# Space-charge regimes of a Penning cell in a bending magnet

## Problem

A distributed ion pump in an electron storage ring uses the uniform field $B$ of a bending magnet. Each Penning cell is a cylindrical anode of radius $a$ = 5 mm at potential $V$ = 5 kV between two grounded cathode plates, with its axis parallel to the field. The beam has a bending radius $\rho$ = 10 m. It is injected at $p_1c$ = 200 MeV and stored at $p_2c$ = 2000 MeV, where $p$ is the momentum.

Model the trapped electrons as a cold, nonrelativistic column of uniform density $n$ that fills the anode and rotates about its axis. Treat the column as infinitely long when calculating its field. Omit ions, collisions and the magnetic field of the column itself. A field line confines electrons axially if its potential in the column is not below the cathode potential.

Use SI units, with electron charge $-e$ and mass $m$: $e$ = 1.602 × 10⁻¹⁹ C, $m$ = 9.109 × 10⁻³¹ kg, $\varepsilon_0$ = 8.854 × 10⁻¹² C/(V m) and $c$ = 2.998 × 10⁸ m/s.

**(a)** Find the largest density $n_V$ allowed by axial confinement.

**(b)** Find the largest density $n_B$ allowed by radial force balance.

**(c)** Find the field $B_c$ at which the limits meet, and the corresponding beam momentum.

**(d)** At injection and in storage, find the maximum density and the associated potential depression, charge per unit length and slower angular velocity.

**(e)** Find the smallest anode radius that permits full potential depression at injection.

## Solution

### (a) Voltage limit

Take cylindrical coordinates $(r,\theta,z)$ with $z$ along the magnetic field. Gauss's law for a cylinder of radius $r\le a$ gives

$$2\pi r\,\varepsilon_0E_r=-en\,\pi r^2,\qquad E_r=-\frac{enr}{2\varepsilon_0}.$$

Integrating $E_r=-d\phi/dr$ with $\phi(a)=V$ gives

$$\phi(r)=V-\frac{en}{4\varepsilon_0}\,(a^2-r^2).$$

The potential is lowest on the axis, where it lies below the anode potential by

$$\Delta\phi=\frac{ena^2}{4\varepsilon_0}.\tag{1}$$

Axial confinement requires $\phi(0)\ge0$, that is $\Delta\phi\le V$. Full depression, $\Delta\phi=V$, therefore sets the limit

$$n_V=\frac{4\varepsilon_0V}{ea^2}.\tag{2}$$

With the data, $n_V$ = (1.77 × 10⁻⁷ C/m)/(4.01 × 10⁻²⁴ C m²) = **4.42 × 10¹⁶ m⁻³**, independent of $B$.

### (b) Brillouin limit

Let an electron circle the axis with $v_\theta=\omega r$. For $\omega>0$ the magnetic force points inward, while the electric force points outward. The radial equation of motion is

$$-m\omega^2r=\frac{ne^2r}{2\varepsilon_0}-e\omega rB.$$

The radius cancels, so the column can rotate rigidly. With the cyclotron frequency $\omega_c=eB/m$,

$$\omega^2-\omega_c\,\omega+\frac{ne^2}{2\varepsilon_0m}=0.\tag{3}$$

The roots are

$$\omega_\pm=\frac{\omega_c}{2}\left(1\pm\sqrt{1-\frac{n}{n_B}}\right),\qquad n_B=\frac{\varepsilon_0B^2}{2m}.\tag{4}$$

A real angular velocity requires $n\le n_B$. At this Brillouin limit the roots merge at $\omega_c/2$.

### (c) Separating field

Setting $n_B=n_V$ gives

$$\frac{\varepsilon_0B_c^2}{2m}=\frac{4\varepsilon_0V}{ea^2},\qquad\boxed{B_c=\frac1a\sqrt{\frac{8mV}{e}}}\tag{5}$$

The square root has the unit $(\mathrm{kg\,V/C})^{1/2}=\mathrm{kg\,m/(C\,s)}=\mathrm{T\,m}$. Thus

$B_c$ = (4.77 × 10⁻⁴ T m)/(0.00500 m) = **95.4 mT**.

Both limits must be respected, and $n_B/n_V=(B/B_c)^2$, so

$$n_{\max}=n_V\min\!\left(1,\frac{B^2}{B_c^2}\right).\tag{6}$$

Below $B_c$ the magnetic field sets the maximum density, which grows as $B^2$. Above $B_c$ the anode voltage sets it.

A beam electron of speed $v$ obeys $pv/\rho=evB$, hence $p=eB\rho$, also at relativistic speed. The cell changes regime at $p_cc=ecB_c\rho$ = **286 MeV**, between injection and storage.

The maximum density $n_{\max}$ is plotted against $B$ on logarithmic axes, together with the limits $n_B$ and $n_V$, for $a$ = 5 mm and $V$ = 5 kV. It follows $n_B\propto B^2$ until the two limits cross at $B_c$ = 95.4 mT, and then stays at $n_V$. The injection point, at 66.7 mT, lies on the rising branch, while the storage point, at 667 mT, lies on the plateau, far below the Brillouin limit.

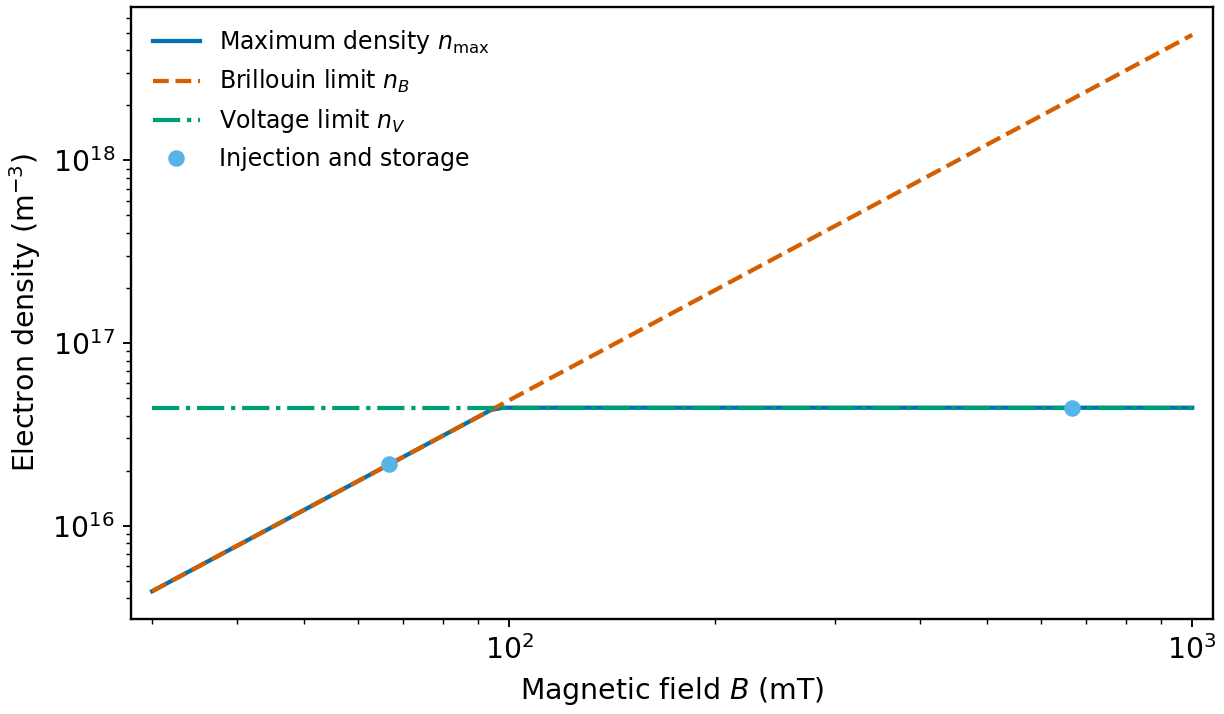

### (d) Injection and storage

The field is $B=p/(e\rho)$, and the density follows from (6). By (1), the magnitude of the charge per unit length is

$$\lambda=\pi a^2en=4\pi\varepsilon_0\,\Delta\phi.\tag{7}$$

Equations (1), (4) and (7), evaluated at $n=n_{\max}$, give:

| Quantity | Injection | Storage |
|---|---|---|
| $B$ | 66.7 mT | 667 mT |
| $B/B_c$ | 0.699 | 6.99 |
| $n_B$ | 2.16 × 10¹⁶ m⁻³ | 2.16 × 10¹⁸ m⁻³ |
| Governing limit | Brillouin | voltage |
| $n_{\max}$ | 2.16 × 10¹⁶ m⁻³ | 4.42 × 10¹⁶ m⁻³ |
| $\Delta\phi$ | 2.45 kV | 5 kV |
| $\lambda$ | 272 nC/m | 556 nC/m |
| $\omega_-$ | 5.87 × 10⁹ s⁻¹ | 6.03 × 10⁸ s⁻¹ |

At injection the model cell can hold 48.9 % of the charge that it can hold in storage.

To check the nonrelativistic premise, note that (3) gives $\omega_-^2\le\omega_-\omega_+=ne^2/(2\varepsilon_0m)$. The kinetic energy at the edge of the column on the slower branch therefore satisfies

$$\tfrac12m\omega_-^2a^2\le e\,\Delta\phi\le eV,$$

which is at most 0.98 % of the rest energy $mc^2$.

### (e) Radius for full depression at injection

Full depression at the injection field $B_1$ requires $B_c\le B_1$. By (5), the smallest radius is

$$a_*=\frac1{B_1}\sqrt{\frac{8mV}{e}}=a\,\frac{B_c}{B_1}.$$

Hence $a_*$ = (4.77 × 10⁻⁴ T m)/(0.0667 T) = **7.15 mm**.

A cell of this radius has the same maximum charge per unit length, $4\pi\varepsilon_0V$ = 556 nC/m, at every beam momentum from injection to storage. By (2), its maximum density over that range is 2.16 × 10¹⁶ m⁻³, equal to the Brillouin density at injection.